\section*{Cylindrical electrostatic filter: the small-energy-error assumption}

A cylindrical deflector with central radius $\rho$ focuses after $\pi/\sqrt2$ radians, or 127.3 degrees, and displaces an ion of relative energy error $\delta$ by $\rho\delta$. Both statements assume $|\delta|\ll1$. A B$^+$ fragment in a BF$_2^+$ beam violates this assumption. This page finds where it enters and derives the $\delta^2$ term.

\subsection*{Where the assumption enters}

Consider singly charged, non-relativistic ions moving in the plane perpendicular to the cylinder axis. The inward force is $2K_0/r$, starts abruptly at the entrance plane, and holds an ion of kinetic energy $K_0$ on the circle $r=\rho$. The potential is zero on that circle, and an ion has total energy $K_0(1+\delta)$.

Write $r=\rho e^{w}$, with primes on $w$ denoting $d/d\theta$. For angular momentum $L$, energy conservation reads
\begin{equation}
\frac{L^2}{2m\rho^2}e^{-2w}(1+w'^2)+2K_0w=K_0(1+\delta).
\end{equation}
Multiply by $e^{2w}$, differentiate, and eliminate $L^2$:
\begin{equation}
w''=\frac{(1+w'^2)(\delta-2w)}{1+\delta-2w}.
\end{equation}
The denominator is the local kinetic energy divided by $K_0$. Here the assumption enters: for $\delta$, $w$ and $w'$ all small and of the same order, the denominator and $1+w'^2$ both become 1. With $x=r-\rho\simeq\rho w$ and arc length $s=\rho\theta$,
\begin{equation}
\frac{d^2x}{ds^2}+\frac{2x}{\rho^2}=\frac{\delta}{\rho}.
\end{equation}
For entrance position $x_0$ and slope $\alpha$, and with $\varphi=\sqrt2\,\theta$, the solution is
\begin{equation}
x=x_0\cos\varphi+\frac{\rho\alpha}{\sqrt2}\sin\varphi+\frac{\rho\delta}{2}(1-\cos\varphi).
\end{equation}
At $\varphi=\pi$ the slope drops out and $x=-x_0+\rho\delta$. Let $s_1$ and $s_2$ be the full widths of the entrance and exit slits, both centred on $r=\rho$. The displaced image of $s_1$ misses $s_2$ once $\rho|\delta|\ge(s_1+s_2)/2$. To first order, the slits therefore separate energies with $E/\Delta E$ up to $2\rho/(s_1+s_2)$.

\subsection*{The first correction}

Take a ray that enters on the central circle with zero slope, so that $\delta$ is its sole deviation. Through second order, equation (2) becomes
\begin{equation}
w''=(\delta-2w)-(\delta-2w)^2.
\end{equation}
Insert $w=\tfrac{\delta}{2}(1-\cos\varphi)+\delta^2w_2$. The first-order part gives $\delta-2w=\delta\cos\varphi$, hence
\begin{equation}
w_2''+2w_2=-\cos^2\varphi,\qquad
w_2=-\frac14+\frac{\cos\varphi}{6}+\frac{\cos2\varphi}{12},
\end{equation}
where $w_2$ and its slope vanish at the entrance. Expanding $x=\rho(e^w-1)$ through $\delta^2$ gives
\begin{equation}
\frac{x}{\rho}=(1-\cos\varphi)\left[\frac{\delta}{2}-\frac{\delta^2}{24}(5+7\cos\varphi)\right].
\end{equation}
At the first-order focus, $\varphi=\pi$, this is
\begin{equation}
x=\rho\delta\left(1+\frac{\delta}{6}\right).
\end{equation}
The correction is inward at first and changes sign where $\cos\varphi=-5/7$, at $\theta=95.9$ degrees. Beyond that angle, up to the focus, it is outward.

\subsection*{Size for the B$^+$ fragment}

Let a 20 keV BF$_2^+$ ion break up in the field-free space upstream, at zero potential, with the fragment keeping its parent's velocity. For masses of 11.009 amu (B) and 18.998 amu (F), the fragment has 4.49 keV, so $\delta=-0.775$. The filter is a model with assumed central radius $\rho=200$ mm and assumed distance $g=15$ mm from the central circle to the inner electrode.

At the focus the correction is 20.0 mm outward, which reduces the first-order displacement by 12.9 per cent. This number describes a field continued inward without an electrode.

The full equation provides a check. For the same ray, $L^2=2m\rho^2K_0(1+\delta)$, and energy conservation becomes
\begin{equation}
w'^2=\left(1-\frac{2w}{1+\delta}\right)e^{2w}-1.
\end{equation}
Its non-zero root of $w'=0$ gives the innermost point. Equation (7) contains cosines alone, so its slope vanishes at $\varphi=\pi$ and equation (8) gives the same turning displacement through second order.

With the electrode in place, the ray ends at $x=-g$. Setting $y=-w$, the strike angle is
\begin{equation}
\theta_g=\int_0^{-\ln(1-g/\rho)}\frac{dy}{\sqrt{\left(1+\frac{2y}{1+\delta}\right)e^{-2y}-1}}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
 & first order & through $\delta^2$ & full equation\\ \hline
Turning displacement (mm) & $-155$ & $-135$ & $-142$\\
Strike angle (degrees) & 25.6 & 19.4 & 12.6
\end{tabular}
\end{center}

The $\delta^2$ term moves both results towards the full equation. At the electrode it leaves a gap because the initial curvature $w''(0)=\delta/(1+\delta)$ is replaced by $\delta-\delta^2$: −1.38 instead of −3.45. The slow fragment bends more sharply than the linear law says and strikes the inner electrode before reaching the exit slit. To locate that strike, use equation (10).

The full equation gives the smallest strike angle at every electrode distance shown, and the curve through $\delta^2$ lies between it and the first-order one. The strike angle is plotted against $g$ for the B$^+$ fragment entering on the central circle with zero slope, with $\delta=-0.775$ and $\rho=200$ mm held fixed; the vertical line marks the assumed $g=15$ mm.

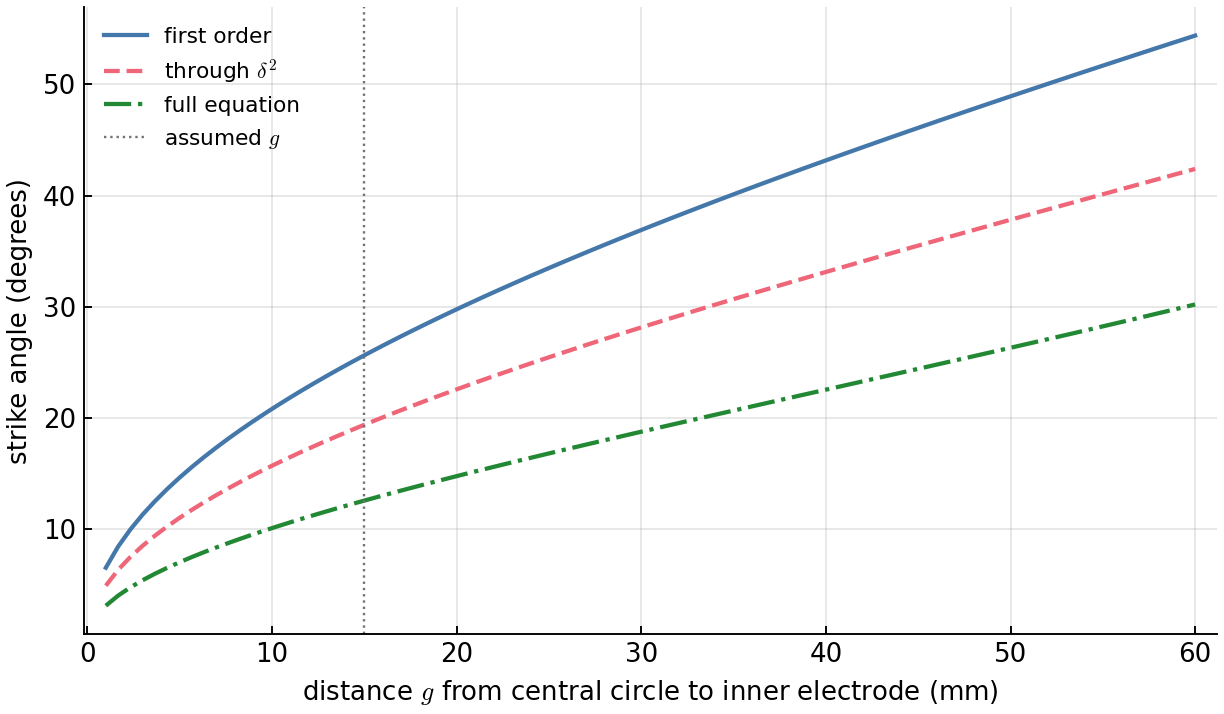

